Whisker length when the stored strain is not fully relieved

A compressed film can relieve its stress by feeding atoms into a whisker. Let one whisker of radius a fully relieve an equibiaxial compressive elastic strain of magnitude ε in a film disc of radius b and thickness h, with no further stress source. To first order in ε its length is then

L₀ = 2εh(b/a)².   (1)

Partial relief gives a shorter whisker, so L₀ is an upper bound to this order. The assumption examined here is full relief. We locate it in the derivation of (1), replace it by an energy condition, and evaluate the resulting correction for a model aluminium film heated on silicon. At each "Stop and predict", work out an answer before reading on.

1. Premises and conventions

(a) The film is bonded to a rigid, flat substrate. It is free of stress at the starting temperature, is heated by ΔT, and is then held at the final temperature while the whisker grows.

(b) The disc keeps its radius b and exchanges no matter with the rest of the film. The whisker is a cylinder of fixed radius a ≪ b that stores no elastic energy. Its footprint is not subtracted from the area of the disc.

(c) The grain boundaries stand perpendicular to the film plane. Atoms leave these boundaries, diffuse to the root of the whisker and lengthen it. This shrinks the stress-free size of the film equally in all in-plane directions and leaves its stress-free thickness h unchanged.

(d) Apart from this transfer the film is linearly elastic, with no dislocation flow and no other sink for atoms. Its elastic strain stays uniform and equibiaxial, and its top face carries no traction.

Write e for the current compressive strain, defined as the fractional in-plane shortening from the stress-free size, and σ for the in-plane compressive stress. Both are counted positive in compression. Before growth e = ε. Amounts of matter are measured by their stress-free volume at the final temperature, which is proportional to the number of atoms.

Let the film and the substrate have constant linear expansion coefficients α₁ and α₂. On heating, a free film would lengthen by the fraction α₁ΔT, while the substrate allows α₂ΔT. To first order the difference is taken up elastically:

ε = (α₁ − α₂)ΔT.   (2)

Heating therefore compresses the film when α₁ > α₂.

2. Where full relief enters

Stop and predict. The strain falls from ε to e. What volume of matter has left the disc, and does Poisson's ratio appear in it?

Imagine releasing the disc from the substrate at strain e. It would spring out to the radius b/(1 − e) and take the thickness h. The matter it holds is therefore

V(e) = πb²h/(1 − e)² ≈ πb²h(1 + 2e).   (3)

The factor 2 counts the two in-plane directions. Poisson's ratio does not appear, because the elastic thickening of a compressed film moves no atoms into or out of the disc.

What the disc loses, the whisker gains. A whisker of length L thus satisfies πa²L = V(ε) − V(e), and to first order in the strains

L = 2(ε − e)h(b/a)².   (4)

Equation (4) expresses conservation of atoms and holds at every stage of growth. It does not say where growth ends. Full relief enters at the next step: we put e = 0, and (4) becomes (1). To drop the assumption we need a condition that fixes the final e, and the free energy supplies it.

3. The energy that drives growth

Take the film to consist of cubic crystals, each with a cube axis along the film normal. An equibiaxial strain has the same components along any pair of perpendicular in-plane axes, so in each grain we may use the cube axes. With extension counted positive for the components, they are −e, −e and a normal strain η, with no shear. In terms of the elastic constants C₁₁ and C₁₂, the elastic energy per unit volume is

w = ½C₁₁(2e² + η²) + C₁₂(e² − 2eη).

The traction-free top face requires ∂w/∂η = C₁₁η − 2C₁₂e = 0, so η = 2C₁₂e/C₁₁. Insert this in w and in the compressive stress σ = (C₁₁ + C₁₂)e − C₁₂η. The result is

σ = Me,   w = Me²,   M = C₁₁ + C₁₂ − 2C₁₂²/C₁₁,   (5)

where M is the biaxial modulus. To leading order in the strain, the disc stores the elastic energy U = πb²hMe².

Stop and predict. How much elastic energy is released for each unit of volume added to the whisker?

Equation (4) gives de/dL = −a²/(2hb²). By the chain rule,

dU/dL = 2πb²hMe × (−a²/(2hb²)) = −πa²σ.   (6)

A length dL has the volume πa² dL, so each unit of volume releases the energy σ. This release shrinks as the film relaxes and vanishes at e = 0. If U were the whole free energy, its minimum would lie at full relief. Putting e = 0 thus amounts to assuming that the whisker costs no energy to build.

4. Dropping the assumption

A lengthening whisker creates side wall of area 2πaL. Give this wall a constant, isotropic free energy γ per unit area. Take the energies of the whisker tip, the film surface, the grain boundaries and the interface with the substrate to stay constant during growth. Apart from a constant, the free energy is

F(L) = πb²hMe² + 2πaγL,   (7)

with e tied to L by (4).

Stop and predict. At what stress does growth stop: zero, γ/a or 2γ/a?

Differentiate (7) and use (6):

dF/dL = −πa²σ + 2πaγ = −πa²(σ − 2γ/a).

Lengthening lowers F as long as σ exceeds the residual stress

σᵣ = 2γ/a.   (8)

The factor 2 follows from the way the volume is added. Lengthening a cylinder at fixed radius adds the area 2πa dL for the volume πa² dL, a ratio of 2/a. Widening it at fixed length would add the wall area 2πL da for the volume 2πaL da, a ratio of 1/a. Premise (b) fixes the radius, so the first ratio applies.

Since e is linear in L, F(L) is a parabola that opens upward, with its minimum at σ = σᵣ. The temperature is constant and the rigid substrate does no work, so by the second law F cannot rise during growth. A whisker that lengthens continuously from L = 0 can therefore approach the minimum but cannot pass it.

At the minimum the film retains the strain e = σᵣ/M = 2γ/(Ma). Put this in (4), and write σ₀ = Mε for the initial stress. The corrected bound is

L₁ = 2h(b/a)²[ε − 2γ/(Ma)] = L₀(1 − δ),   (9)

δ = σᵣ/σ₀ = 2γ/(aMε).   (10)

Equation (9) holds for δ < 1. For δ ≥ 1 the slope dF/dL is not negative even at L = 0, and no whisker grows. The correction shortens the whisker, so (1) remains a valid first-order bound, but for γ > 0 it is not reached.

Stop and predict. Does a larger disc or a thicker film make the relative correction smaller?

Neither does, since b and h are absent from (10). A larger reservoir supplies a proportionally longer whisker, and the stored energy and the wall energy grow by the same factor. The lost length does depend on the reservoir:

L₀ − L₁ = 4γhb²/(Ma³).   (11)

It is independent of ε as long as δ < 1.

5. Where the stored energy goes

Let s = L/L₀, and let U₀ = πb²hMε² be the energy stored before growth. Equation (4) gives e = ε(1 − s), and the wall energy is 2πaγL₀s = 2δU₀s. Equation (7) becomes

F/U₀ = (1 − s)² + 2δs.   (12)

Stop and predict. At the end of growth, with δ small, which holds more energy: the remaining strain or the whisker wall?

At the minimum s = 1 − δ. The remaining strain holds the fraction δ² of U₀, and the wall holds 2δ(1 − δ). The wall holds more whenever δ < 2/3. The rest, 1 − δ² − 2δ(1 − δ) = (1 − δ)², is the fraction dissipated during growth.

6. The size of the correction for aluminium on silicon

The film is heated by ΔT = 300 K. The compiled expansion coefficients at room temperature are α₁ = 23.1 ppm/K for Al and α₂ = 2.6 ppm/K for Si (Kaye and Laby Online, NPL). The compiled room-temperature elastic constants of Al are C₁₁ = 106.75 GPa and C₁₂ = 60.41 GPa (Blaschke). The model holds all four values constant over the heating and assumes the grain orientation of section 3. Equations (2) and (5) give

ε = 0.615 %,   M = 98.8 GPa,   σ₀ = 608 MPa.

The remaining parameters are assumed: a thickness h = 0.5 μm, a disc radius b = 5 μm, a whisker radius a = 100 nm and a wall energy γ = 1 J/m². The stresses, lengths and corrections in this guide belong to this elastic model film.

Stop and predict. Use (8) to estimate the residual stress and compare it with σ₀. What percentage of the length is lost?

The residual stress is σᵣ = 20 MPa, so δ = 3.29 %. Full relief would give L₀ = 15.4 μm. The corrected bound is L₁ = 14.9 μm, shorter by 0.506 μm. Of the stored energy, 0.108 % remains as strain, 6.37 % goes into the wall and 93.5 % is dissipated.

Halving the radius multiplies L₀ by 4, δ by 2 and the lost length by 8. With the other parameters fixed, the model gives:

a = 25 nm:   L₀ = 246 μm,   L₁ = 214 μm,   δ = 13.2 %
a = 50 nm:   L₀ = 61.5 μm,   L₁ = 57.5 μm,   δ = 6.58 %
a = 100 nm:   L₀ = 15.4 μm,   L₁ = 14.9 μm,   δ = 3.29 %
a = 200 nm:   L₀ = 3.84 μm,   L₁ = 3.78 μm,   δ = 1.65 %

Stop and predict. Equation (3) was linearised in the strain. Is the term discarded there larger or smaller than δ, and which sign does it have?

Keep the unexpanded form of (3) and put e = 0. The length at full relief becomes h(b/a)²[1/(1 − ε)² − 1], which we write as L₀(1 + κ), with

κ = (1 − ε/2)/(1 − ε)² − 1 = 3ε/2 + terms of order ε².

This geometric term lengthens the whisker, by κ = 0.930 % at the strain found above. At a = 100 nm the wall correction is larger, by a factor of 3.5. Since δ varies as 1/a and κ does not depend on a, the two are equal in size at a = 354 nm. The wall correction is the larger of the two for all thinner whiskers.

7. Thresholds and the longest whisker

Stop and predict. According to (1), any heating produces a whisker, and its length grows without limit as a shrinks. Does either statement survive the correction?

Neither survives. Growth requires δ < 1, and by (2) and (10) this means that the heating must exceed

ΔTₜ = 2γ/[aM(α₁ − α₂)].

For the model whisker of radius 100 nm, ΔTₜ = 9.88 K. Because δ = ΔTₜ/ΔT, the correction is equivalent to removing this many kelvins from the heating in (1).

At fixed heating, the same condition requires the radius to exceed aₜ = 2γ/(Mε). With γ and M taken to be independent of the radius, (9) becomes

L₁ = 2εhb²(1/a² − aₜ/a³).

This length vanishes at a = aₜ and decays again at large a. Its derivative, 2εhb²(3aₜ − 2a)/a⁴, changes from positive to negative at a = 3aₜ/2, where δ = 2/3. Under premises (a) to (d) and the free energy (7), no whisker of any radius is longer than

Lₘ = (8/27)εh(b/aₜ)² = (2/27)M²ε³hb²/γ².

For the model film heated by 300 K, the threshold radius is aₜ = 3.29 nm, and the greatest length, Lₘ = 2.10 mm, belongs to the radius 4.94 nm. At that radius the corrected bound is one third of the value given by (1).

Over what range of radii is full relief a good approximation? The plot shows L₀ and L₁ against a on logarithmic axes for the model film, with ΔT = 300 K, h = 0.5 μm, b = 5 μm and γ = 1 J/m² held fixed. The two bounds nearly coincide for a ≫ aₜ, but as the whisker thins L₀ keeps rising as 1/a², while L₁ peaks at a = 4.94 nm and then falls steeply towards zero as a approaches aₜ, at the left edge.

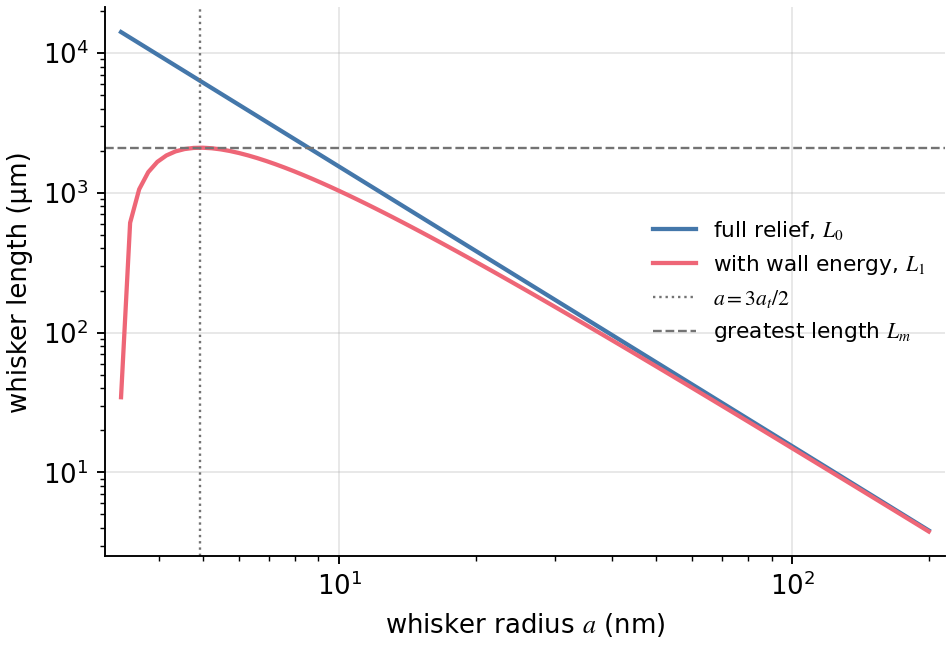

